# Appendix A. Dropping repeated bounces between absorber and multilayer: a wrong bound and its repair

Light that has crossed the absorber of an extreme-ultraviolet (EUV) mask is reflected by the multilayer mirror, is partly sent back by the underside of the absorber, and meets the mirror again. Keeping the first mirror reflection and dropping the later ones leaves an error, which is to be bounded by operator norms. **The attempt in Section A.2 is wrong, and so is its result, Eq. (A6).** The valid bound is Eq. (A13).

## A.1 Operators and conventions

The mask is linear, periodic in $x$ with pitch $p$, and uniform along $y$. The $z$ axis points down into the mirror. The light has vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$; it travels in the $xz$ plane with its electric field along $y$. In vacuum, diffraction order $n$ makes an angle $\theta_n$ with the normal, where

$$
s_n=\sin\theta_n=s_0+\frac{n\lambda}{p},\qquad q_n=\sqrt{1-s_n^2}. \tag{A1}
$$

A finite set of orders is retained, all with $|s_n|<1$. The amplitude of order $n$ is its electric field times $\sqrt{q_n}$, so that the squared Euclidean norm of a vector of amplitudes measures the power carried through a horizontal plane. The unit vector $e_j$ is a wave of unit power in order $j$. The norm of an operator is its largest singular value. It obeys the triangle inequality, $\|Xv\|\le\|X\|\|v\|$ and $\|XY\|\le\|X\|\|Y\|$.

A vacuum gap of zero thickness is inserted between the absorber and the mirror, whose cap counts as part of the mirror. The absorber transmits downward with $T_\downarrow$ and upward with $T_\uparrow$, and it reflects with $R_t$ on top and with $R_a$ on its underside. The mirror is laterally uniform, so its reflection operator is diagonal: $R_me_n=r_ne_n$. The incident and reflected vectors $v$ and $w$ above the mask, and the downward and upward vectors $d$ and $u$ in the gap, satisfy

$$
d=T_\downarrow v+R_au,\qquad u=R_md,\qquad w=R_tv+T_\uparrow u. \tag{A2}
$$

We abbreviate

$$
m=\|R_m\|=\max_n|r_n|,\qquad a=\|R_a\|,\qquad \tau=\|T_\uparrow\|\,\|T_\downarrow\|,
$$

and assume $ma<1$ throughout. Repeated substitution in Eq. (A2) gives $w=(R_t+C)v$, with the coupled term

$$
C=\sum_{\ell=0}^{\infty}T_\uparrow R_m(R_aR_m)^\ell\,T_\downarrow. \tag{A3}
$$

Term $\ell$ contains $\ell+1$ mirror reflections. Its norm is at most $\tau m(ma)^\ell$, so the series converges. The single-bounce approximation keeps $C_1=T_\uparrow R_mT_\downarrow$, and its error is $E=C-C_1$.

## A.2 The wrong attempt

The attempt seeks a bound on $\|Ee_j\|$, the amplitude error for a plane wave incident in order $j$. A tilde marks each quantity that rests on the faulty step.

**Step 1.** The error is the sum of the terms of Eq. (A3) with $\ell\ge1$.

**Step 2 (wrong).** Treat the factors like the scalar coefficients of a planar cavity, and collect all the mirror reflections on the right:

$$
T_\uparrow R_m(R_aR_m)^\ell\,T_\downarrow\;\overset{\text{wrong}}{=}\;T_\uparrow R_a^\ell\,T_\downarrow R_m^{\ell+1}. \tag{A4}
$$

**Step 3.** The mirror operator now acts directly on the incident wave, and $R_m^{\ell+1}e_j=r_j^{\ell+1}e_j$. The retained term becomes $\tilde C_1e_j=r_jT_\uparrow T_\downarrow e_j$. With $I$ the identity, the dropped terms sum to

$$
\tilde Ee_j=r_j^2\,T_\uparrow R_a(I-r_jR_a)^{-1}T_\downarrow e_j. \tag{A5}
$$

**Step 4.** Term $\ell$ of this sum has norm at most $\tau a^\ell|r_j|^{\ell+1}$. Summing over $\ell\ge1$ and identifying $\tilde E$ with $E$ gives the wrong answer

$$
\|Ee_j\|\;\overset{\text{wrong}}{\le}\;\tilde B_j=\frac{\tau a\,|r_j|^2}{1-a|r_j|}. \tag{A6}
$$

According to Eq. (A6), the mirror enters through its reflection coefficient at the angle of incidence and through nothing else.

## A.3 The symptom

Set $r_j=0$. Equation (A6) then says that the single-bounce approximation has no error, and Step 3 says that no light returns from the mirror at all. Both statements are made regardless of how strongly the mirror reflects the other orders. Yet a patterned absorber sends part of the incident wave into those orders before the light reaches the mirror.

A system of two orders, labelled 0 and 1, turns this into a counterexample. For $0<a<1$, $0<m\le1$ and a real mixing angle $\chi$, take

$$
U=\begin{pmatrix}\cos\chi&i\sin\chi\\ i\sin\chi&\cos\chi\end{pmatrix},\qquad
\Pi=\begin{pmatrix}0&0\\0&1\end{pmatrix},
$$

$$
T_\uparrow=T_\downarrow=\sqrt{1-a^2}\,U,\quad R_a=aI,\quad R_t=-aU^2,\quad R_m=m\Pi. \tag{A7}
$$

The matrix $U$ is unitary, and so is the scattering matrix that takes $(v,u)$ to $(w,d)$: this absorber conserves power. The mirror absorbs order 0 and reflects order 1. Here $\tau=1-a^2$ and $R_m(R_aR_m)^\ell=m^{\ell+1}a^\ell\Pi$, so Eq. (A3) gives

$$
E=b\,U\Pi U,\qquad b=\frac{\tau m^2a}{1-ma},\qquad \|Ee_0\|=b\,|\sin\chi|. \tag{A8}
$$

Since $r_0=0$, the supposed bound is $\tilde B_0=0$. The actual error exceeds it whenever $\sin\chi\ne0$, that is, whenever the absorber mixes the two orders.

The same example shows a second symptom, a lost symmetry. Suppose that $T_\uparrow=T_\downarrow^{\mathsf T}$ and $R_a=R_a^{\mathsf T}$, as in Eq. (A7). Transposition reverses the order of a product, and the string $R_mR_a\cdots R_aR_m$ reads the same in both directions. Every term of Eq. (A3) is therefore a symmetric matrix, and so is $E$. In the example, $E_{01}=E_{10}=\tfrac{i}{2}b\sin2\chi$. The attempt instead yields $\tilde E=b\,U^2\Pi$, for which

$$
\tilde E_{01}=ib\sin2\chi,\qquad \tilde E_{10}=0.
$$

It assigns different amplitudes to two conversions that the original equations make equal.

## A.4 The faulty line

Step 1 is a definition, and Steps 3 and 4 follow correctly from Step 2. In particular, $\tilde B_j$ does bound $\|\tilde Ee_j\|$. The fault is Eq. (A4), which moves $R_m$ through $R_a$ and through $T_\downarrow$. For any matrix $X$, the commutator with the diagonal mirror operator has the elements

$$
[R_m,X]_{nl}=(R_mX-XR_m)_{nl}=(r_n-r_l)\,X_{nl}. \tag{A9}
$$

It vanishes if and only if $X$ couples no two orders with different mirror coefficients. Equal moduli are not enough, since the phases enter Eq. (A9) as well.

The effect of the exchange is visible in the first dropped term,

$$
(T_\uparrow R_mR_aR_mT_\downarrow)_{nj}=\sum_{l,l'}(T_\uparrow)_{nl'}\,r_{l'}\,(R_a)_{l'l}\,r_l\,(T_\downarrow)_{lj}.
$$

Read from right to left, the wave is diffracted from order $j$ into $l$, meets the mirror in order $l$, is diffracted by the underside into $l'$, and meets the mirror in order $l'$. Equation (A4) replaces $r_{l'}r_l$ by $r_j^2$ on every such path.

The exchange also corrupts the term that is kept:

$$
C_1-\tilde C_1=T_\uparrow[R_m,T_\downarrow]. \tag{A10}
$$

This difference contains no factor $R_a$, so it can persist even when there are no repeated bounces to drop.

Three checks fail to expose the slip. For an unpatterned absorber all the operators are diagonal, and Eq. (A4) is true. For a mirror with the same coefficient in every order, $R_m$ is a multiple of $I$, and Eq. (A4) is true again. Finally, replacing each operator by its norm gives $\tau m^{\ell+1}a^\ell$ on both sides, because norms are numbers and commute. The false inequality arises when the misplaced $R_m$ acts on $e_j$, so that $|r_j|$ takes the place of $m$.

## A.5 The mended derivation

Keep every factor in its place and define the round-trip operator $K=R_aR_m$, with $\|K\|\le ma<1$. Eliminating $u$ from Eq. (A2) gives $(I-K)d=T_\downarrow v$. For any vector $d$, the triangle inequality gives

$$
\|(I-K)d\|\ge\|d\|-\|Kd\|\ge(1-ma)\|d\|.
$$

Hence the square matrix $I-K$ has no null vector and is invertible, and

$$
\|(I-K)^{-1}\|\le\frac{1}{1-ma},\qquad C=T_\uparrow R_m(I-K)^{-1}T_\downarrow. \tag{A11}
$$

The identity $(I-K)^{-1}=I+K(I-K)^{-1}$ is verified by multiplying on the right by $I-K$. Inserted into Eq. (A11), its first term produces $C_1$, and its second produces the error:

$$
E=T_\uparrow R_mR_aR_m\,(I-R_aR_m)^{-1}\,T_\downarrow. \tag{A12}
$$

Bounding the norm of this product by the product of the norms gives the result,

$$
\boxed{\;\|E\|\le B=\frac{\|T_\uparrow\|\,\|T_\downarrow\|\,\|R_m\|^2\,\|R_a\|}{1-\|R_m\|\,\|R_a\|}\;}\qquad\text{if }\|R_m\|\,\|R_a\|<1. \tag{A13}
$$

The premises are the linear equations (A2), the norm inequalities and $ma<1$. No two operators have been exchanged, and the diagonal form of $R_m$ has not been used.

The bound is attained. In the example of Eq. (A7), $U$ is unitary and $\Pi$ has norm 1, so $\|E\|=b=B$. The right side of Eq. (A13) therefore cannot be multiplied by any constant below 1.

**More bounces.** If the first $N$ terms of Eq. (A3) are kept, the remainder is $E_N=T_\uparrow R_mK^N(I-K)^{-1}T_\downarrow$, with $E_1=E$. The same argument gives

$$
\|E_N\|\le\frac{\tau m\,(ma)^N}{1-ma}=B\,(ma)^{N-1}. \tag{A14}
$$

Each further bounce that is kept multiplies the bound by $ma$.

**One incident order.** The quantity sought in Section A.2 also has a valid bound. Multiplying out shows that $(I-R_mR_a)R_m=R_m(I-R_aR_m)$. Both brackets are invertible by the argument above, so

$$
R_m(I-R_aR_m)^{-1}=(I-R_mR_a)^{-1}R_m.
$$

Here $R_m$ passes the inverse at the price of reversing the product inside it. Equation (A12) becomes $E=T_\uparrow R_mR_a(I-R_mR_a)^{-1}R_mT_\downarrow$. Applying this to $e_j$, and evaluating $\|R_mT_\downarrow e_j\|$ with the diagonal $R_m$, gives

$$
\|Ee_j\|\le B_j=\|T_\uparrow\|\,\frac{ma}{1-ma}\Big(\sum_n|r_n|^2\,|(T_\downarrow)_{nj}|^2\Big)^{1/2}\le B. \tag{A15}
$$

This replaces Eq. (A6). The mirror reflectance of each order is weighted by the power that the absorber sends into that order. In the two-order example $B_0=b|\sin\chi|$, which equals the actual error in Eq. (A8).

**Reflected power.** Let $w=(R_t+C)e_j$ and $w_1=(R_t+C_1)e_j$. Since $w-w_1=Ee_j$, expanding $\|w\|^2$ and using the Cauchy–Schwarz inequality gives

$$
\big|\,\|w\|^2-\|w_1\|^2\big|\le B_j\,\big(2\|w_1\|+B_j\big). \tag{A16}
$$

## A.6 Size of the error for a model ruthenium absorber on a ruthenium-capped mirror

### The model

The absorber and the cap, which stand for ruthenium, share one assumed refractive index. All indices and thicknesses in the table are assumed, so the results belong to this model and are not properties of ruthenium.

| Part | Assumed index | Assumed thickness (nm) |
|---|---|---|
| Absorber lines | 0.89 + 0.02i | 40 |
| Cap | 0.89 + 0.02i | 2 |
| Mirror layer 1, directly below the cap | 1.0 + 0.002i | 4.2 |
| Mirror layer 2 | 0.92 + 0.006i | 2.8 |

Layers 1 and 2 repeat downward without end. The media are nonmagnetic, each permittivity $\varepsilon$ is the square of the index, and the interfaces are sharp. The lines are rectangular, are separated by vacuum, and fill half of an assumed pitch of 50 nm. The wavelength is 13.5 nm and $s_0$ is 0.1. The five orders $n=-2,\dots,2$ are retained, and this truncation is part of the model.

### Absorber operators

Let $f$ be the vector of Fourier components of the electric field and $g=(ik)^{-1}\,df/dz$. Both are continuous across horizontal interfaces. With $Q=\operatorname{diag}(q_n)$ and a line of permittivity $\varepsilon_A$ centred on $x=0$, the Helmholtz equation becomes

$$
\frac{d}{dz}\begin{pmatrix}f\\g\end{pmatrix}=ikG\begin{pmatrix}f\\g\end{pmatrix},\qquad
G=\begin{pmatrix}0&I\\Q^2+(\varepsilon_A-1)F&0\end{pmatrix}. \tag{A17}
$$

The Fourier coefficients of the line pattern are $F_{nn}=1/2$ and $F_{nl}=\sin[\pi(n-l)/2]/[\pi(n-l)]$ for $n\ne l$. In vacuum, the downward and upward amplitudes are converted into $(f,g)$ by

$$
W=\begin{pmatrix}Q^{-1/2}&Q^{-1/2}\\Q^{1/2}&-Q^{1/2}\end{pmatrix}.
$$

For an absorber of thickness $h_A$, the matrix $M=W^{-1}\exp(ikh_AG)\,W$ thus takes $(v,w)$ to $(d,u)$. Solving its two block rows for $w$ and $d$ and comparing with Eq. (A2) gives

$$
T_\uparrow=M_{22}^{-1},\quad R_t=-T_\uparrow M_{21},\quad R_a=M_{12}T_\uparrow,\quad T_\downarrow=M_{11}+M_{12}R_t. \tag{A18}
$$

### Mirror operator

In a uniform layer of thickness $h$, the pair $(f_n,g_n)$ is carried from top to bottom by

$$
L=\begin{pmatrix}\cos\phi&i\kappa^{-1}\sin\phi\\ i\kappa\sin\phi&\cos\phi\end{pmatrix},\qquad \kappa=\sqrt{\varepsilon-s_n^2},\quad \phi=kh\kappa.
$$

One period has the matrix $P=L_2L_1$, with determinant 1 and half-trace $\xi$. The wave that decays into the stack belongs to the eigenvalue $\mu=\xi\,(1-\sqrt{1-\xi^{-2}})$, with the principal root. Its ratio $g_n/f_n$ is $Y=(\mu-P_{11})/P_{12}$. Carrying this ratio up through the cap (subscript $c$) and matching to vacuum gives

$$
Y_c=\frac{Y\cos\phi_c-i\kappa_c\sin\phi_c}{\cos\phi_c-iY\kappa_c^{-1}\sin\phi_c},\qquad r_n=\frac{q_n-Y_c}{q_n+Y_c}. \tag{A19}
$$

### The error of dropping the bounces

Equations (A18) and (A19) give a transmission factor $\tau$ of 0.982, an underside norm $a$ of 0.0604 and a mirror norm $m$ of 0.870. The product $ma$ is 0.0526, so the premise of Eq. (A13) holds. The bound $B$ is 0.0474, and the actual norm $\|E\|$ from Eq. (A12) is 0.0243, or 51% of the bound. With two mirror reflections kept, the bound (A14) is 0.00249 and the actual norm is 0.00106.

The table treats each of the five orders in turn as the incident wave. Errors and bounds are amplitudes for unit incident amplitude.

| Incident order $j$ | $\theta_j$ (degrees) | $\lvert r_j\rvert$ | Actual $\lVert Ee_j\rVert$ | Wrong bound $\tilde B_j$ | Valid bound $B_j$ |
|---|---|---|---|---|---|
| −2 | -26.1 | 0.126 | 0.0119 | 0.0009 | 0.0221 |
| −1 | -9.8 | 0.870 | 0.0166 | 0.0474 | 0.0358 |
| 0 | 5.7 | 0.862 | 0.0095 | 0.0465 | 0.0353 |
| 1 | 21.7 | 0.182 | 0.0121 | 0.0020 | 0.0236 |
| 2 | 39.8 | 0.074 | 0.0029 | 0.0003 | 0.0069 |

Every row obeys Eq. (A15). For incidence in order 0, the reflected fraction of the power is 0.3768 with all bounces and 0.3736 with one. The magnitude of the difference is 0.0031, within the limit of 0.044 set by Eq. (A16).

The plot below shows the actual errors and valid bounds of the five orders against $|r_j|$, together with the curve of Eq. (A6) for $\tau$ fixed at 0.982 and $a$ at 0.0604. The wrong bound falls roughly as $|r_j|^2$, and the actual errors of the three weakly reflected orders, −2, 1 and 2, lie far above it. In every order the actual error stays below $B_j$, which in turn stays below $B$.

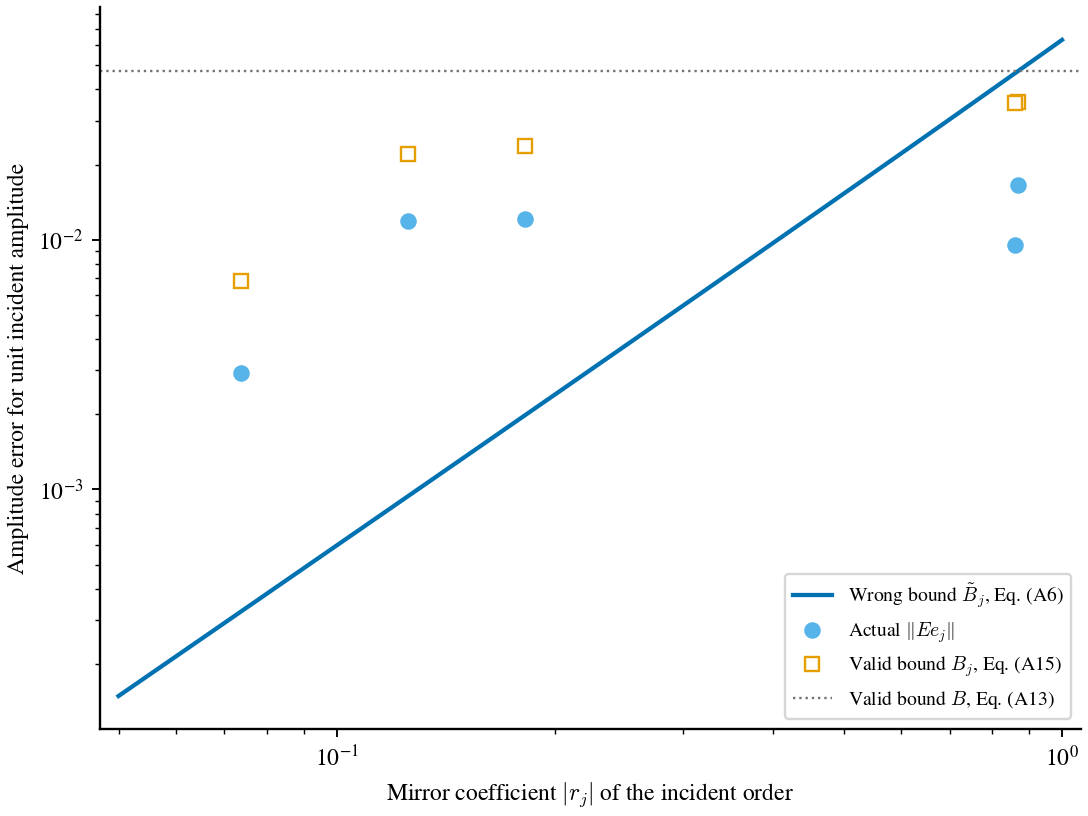

### The error of commuting the operators

For incidence in order −2, the absorber transmits an amplitude of modulus 0.44 into order −1, which the mirror reflects more strongly than the incident order. Equation (A6) ignores this path. The actual error exceeds the supposed bound by a factor of 13.

For incidence in order 0, the wrong bound lies above the actual error, so testing the inequality at that angle would not reveal the slip. The vector $\tilde Ee_0$ is nevertheless wrong: its distance from $Ee_0$ is 0.012, or 122% of $\|Ee_0\|$.

The lost symmetry appears as well. The model has $T_\uparrow=T_\downarrow^{\mathsf T}$ and $R_a=R_a^{\mathsf T}$, and the equal elements $E_{0,-2}$ and $E_{-2,0}$ have modulus 0.0043. Equation (A5) gives 1.7 × 10⁻⁴ for the modulus of the first and 0.0080 for that of the second.

In the retained term, Eq. (A10) gives an amplitude error of 0.377 for incidence in order 0. This is 40 times the actual error of dropping the repeated bounces at that incidence. In this model, commuting $R_m$ with $T_\downarrow$ in the single-bounce term thus causes a larger error than the bound $B$ allows for all the dropped bounces together.